# Two ion-beam ripples and the quadratic term

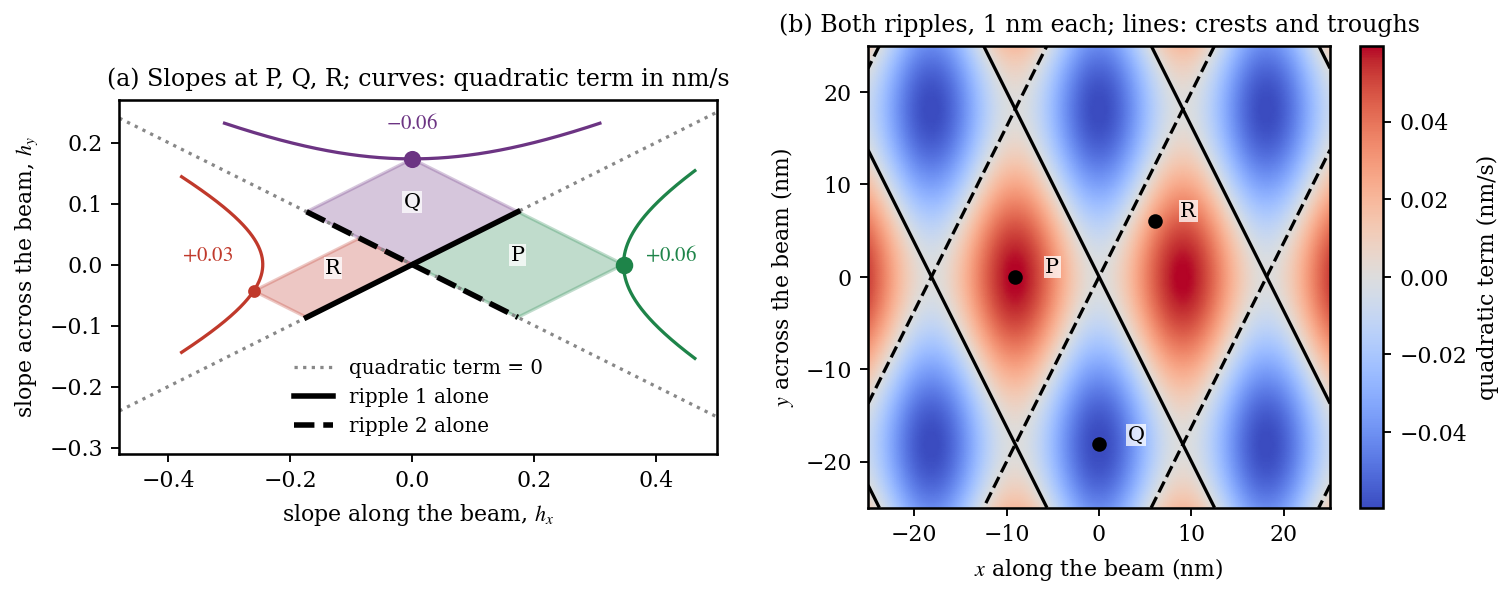

**The claim:** "If the quadratic term is zero for one ripple and zero for another, it is zero when both are present."

The ripples here are of the kind that an oblique ion beam can leave on a solid. In a small-slope model of the surface, the height $h$ changes at a rate that includes the quadratic term

$$N=\tfrac12\left(\lambda_x h_x^2+\lambda_y h_y^2\right),$$

where $h_x$ and $h_y$ are the slopes along and across the beam. The coefficients are $\lambda_x=1$ nm/s and $\lambda_y=-4$ nm/s, round numbers chosen for illustration and not fitted to a material. A slope along the beam therefore slows the erosion, and a slope across it speeds the erosion up.

The first half of the claim is correct. In panel (a), each point is a pair of slopes. The two effects balance on the dotted lines, where $h_y=\pm h_x/2$. A ripple with straight crests tilts the surface back and forth in one fixed direction, so all its slopes lie on one line through the origin. Ripple 1 (solid black) and ripple 2 (dashed black) each stay on a dotted line. Alone, each has $N=0$ everywhere, on its steep flanks as well as on its crests.

**Where the claim fails: the far corners of the parallelograms.**

When both ripples are present, their slopes add as vectors. Start at the origin of panel (a), go to the right-hand end of the solid black line, then add the vector that leads to the right-hand end of the dashed one. You arrive at the green dot. Both steps were parallel to dotted lines, but the dot lies on neither. There $h_y=0$, so nothing is left to balance the slope along the beam. Read the dot's horizontal position, square it and halve it: the result, in nm/s, is the number on the green curve.

The purple dot is built from the same two ripples at another place on the surface, where ripple 2 tilts the opposite way. Now the slopes along the beam cancel and those across it add. The term is just as strong, with the opposite sign.

**What the shaded areas measure**

Let ripple 1 contribute the slopes $(a,\,a/2)$ and ripple 2 the slopes $(b,\,-b/2)$. Then, in nm/s,

$$N=\tfrac12\left[(a+b)^2-4\left(\frac{a-b}{2}\right)^2\right]=2ab.$$

The squares $a^2$ and $b^2$ have gone, as they must, since each ripple alone gives zero. The product remains. The parallelogram with these two sides has area $|ab|$, so for these coefficients the size of $N$ is twice the shaded area.

Check this on P. Its parallelogram is about 0.35 wide and 0.17 high. Half the product of these diagonals is an area of 0.030, and twice that gives 0.06 nm/s. For R, no new calculation is needed: compare its sides with those of P, and the label on the red curve follows. A single ripple is a parallelogram with one side missing. It has no area, however long the other side is.

**The same rule on the surface**

Panel (b) maps $N$ for both ripples together, each with an amplitude of 1 nm. The solid lines are the crests and troughs of ripple 1, where its own slope is zero; the dashed lines do the same for ripple 2. Follow a solid line from one crossing to the next. Halfway along, ripple 2 is at its steepest, yet the colour remains neutral, because one factor of the product is zero. Step across the line and that factor changes sign, and so does the colour.

The colours also form a pattern that neither ripple contains. Along a horizontal cut, the height of each ripple repeats every 36 nm. Measure the distance from the red centre at P to the next red centre on its right, and compare. The product of the two tilted waves is the sum of two new ones, one running straight along the beam and one straight across it. The quadratic term has started to build waves that were absent from the surface.

**Is the effect large enough to matter?**

Each ripple alone would grow at a relative rate of $5.6\times10^{-4}$ per second. For two amplitudes of 1 nm, this changes the height by at most

$$2\times 5.6\times10^{-4}\approx 1.1\times10^{-3}\ \text{nm/s},$$

reached where two crests or two troughs meet. At the centres of the coloured diamonds, the quadratic term is about 50 times larger. The crossed pair cannot be treated as two ripples growing independently.

**What remains of the claim**

It holds for the average. Red and blue diamonds cover equal areas with equal strength, so the mean of $N$ over the pattern is zero, and at this moment the quadratic term leaves the mean erosion speed unchanged. Point by point, the rule is different: two solutions of a quadratic condition can be added safely only if their cross term vanishes too.